Appendix: Boron surviving a pre-etch

Model and conventions

A boron sheet lies at depth a = 5 nm below a silicon surface that HCl etches at 1000 °C for t = 20 s. The etch speed v = 0.5 nm/s and the boron diffusivity D = 10⁻¹⁴ cm²/s are assumed constants of the model. Depth x is measured inward from the original surface, so the moving surface lies at x = vt. The silicon is semi-infinite, and boron that reaches the surface leaves for good. S(t) is the fraction of the initial boron still in the solid, and Φ is the standard normal distribution function.

Wrong attempt (the result is false)

1. The etch removes all silicon with x < vt.
2. Every boron atom stays at x = a until the surface arrives.
3. Hence S = 1 for vt < a and S = 0 for vt > a.
4. Here vt = 10 nm exceeds a = 5 nm, so S = 0: the interface is free of boron.

The symptom

Set v = 0. Line 3 then gives S = 1 at all times, whatever the value of D. But diffusion beside an absorbing plane at rest is solved by a Gaussian centred at a minus its mirror image centred at −a. Integrated over the solid, this gives S = erf(a/√(4Dt)), which is below 1 for every t > 0. The attempt contradicts its own premises.

The faulty line

Line 2 is at fault. It sets D = 0, although the boron diffuses while the surface moves.

Mended derivation

Let y = x − vt be the depth below the moving surface, and p(y,t) the boron concentration divided by the initial sheet dose. In this frame the boron drifts towards the surface:

∂p/∂t = D ∂²p/∂y² + v ∂p/∂y, with p(0,t) = 0 and p(y,0) = δ(y − a).

With G(z) = exp(−z²/(4Dt))/√(4πDt), the solution is

p = G(y − a + vt) − exp(va/D) G(y + a + vt).

Each term satisfies the equation. At y = 0 they cancel, because

va/D − (a + vt)²/(4Dt) = −(a − vt)²/(4Dt).

As t → 0 the first term becomes the initial sheet, while the second is centred outside the solid and vanishes within it. Integration over y from 0 to ∞ gives

S(t) = Φ((a − vt)/√(2Dt)) − exp(va/D) Φ(−(a + vt)/√(2Dt)).

The loss rate follows by differentiation:

−dS/dt = a/√(4πDt³) · exp(−(a − vt)²/(4Dt)).

It is positive, so S falls steadily. For v = 0 the result reduces to erf(a/√(4Dt)), which removes the symptom. For D → 0 at fixed vt ≠ a it returns line 3: the first term becomes a step, and the second is at most ½ exp(−(a − vt)²/(4Dt)), since Φ(−z) ≤ ½ exp(−z²/2) for z ≥ 0.

Size of the error

With √(2Dt) = 6.32 nm and va/D = 2.50, the model gives S = 0.107, where the wrong attempt gives 0. That fraction of the boron remains in the silicon after the etch.

The error also shows in the etch depth. To bring S down to 0.01, the wrong rule asks for removal of just over 5 nm. The mended formula requires 22.3 nm, or 44.7 s of etching, which is 4.47 times the initial depth of the sheet.

The mended S falls gradually, beginning before the surface reaches the initial depth of the sheet and leaving a tail beyond it, whereas the wrong attempt drops from 1 to 0 at vt = a. Both are plotted against the etched depth vt for a = 5 nm, v = 0.5 nm/s and D = 10⁻¹⁴ cm²/s, and the vertical line marks the etch of 20 s.

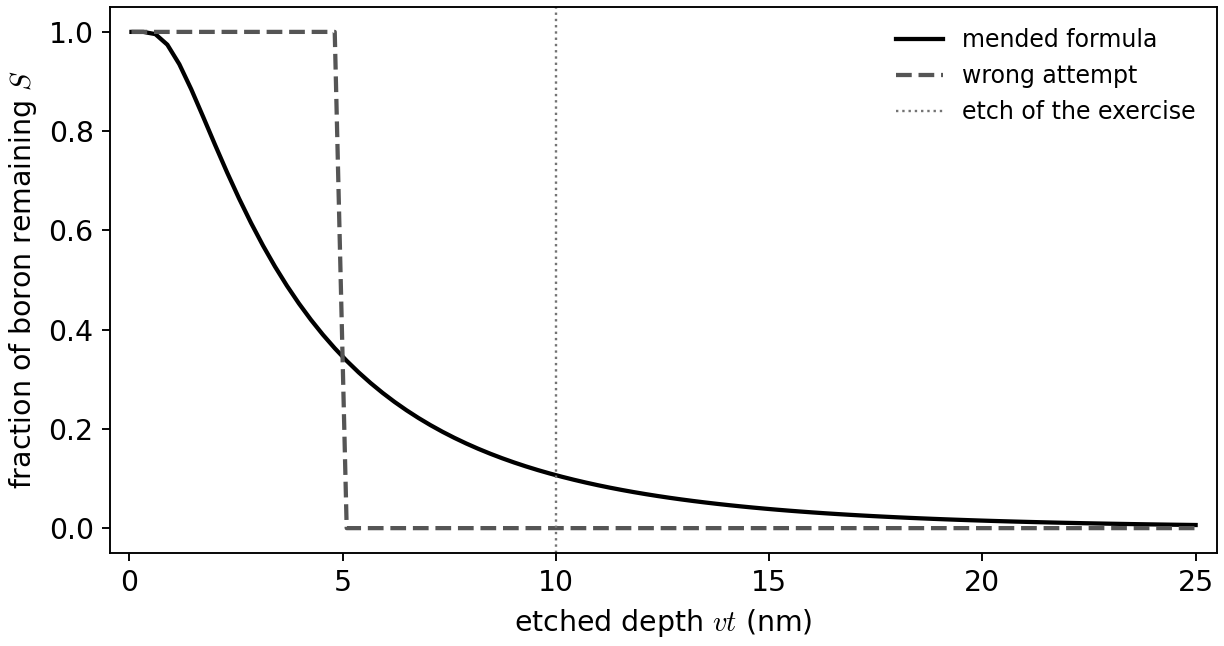

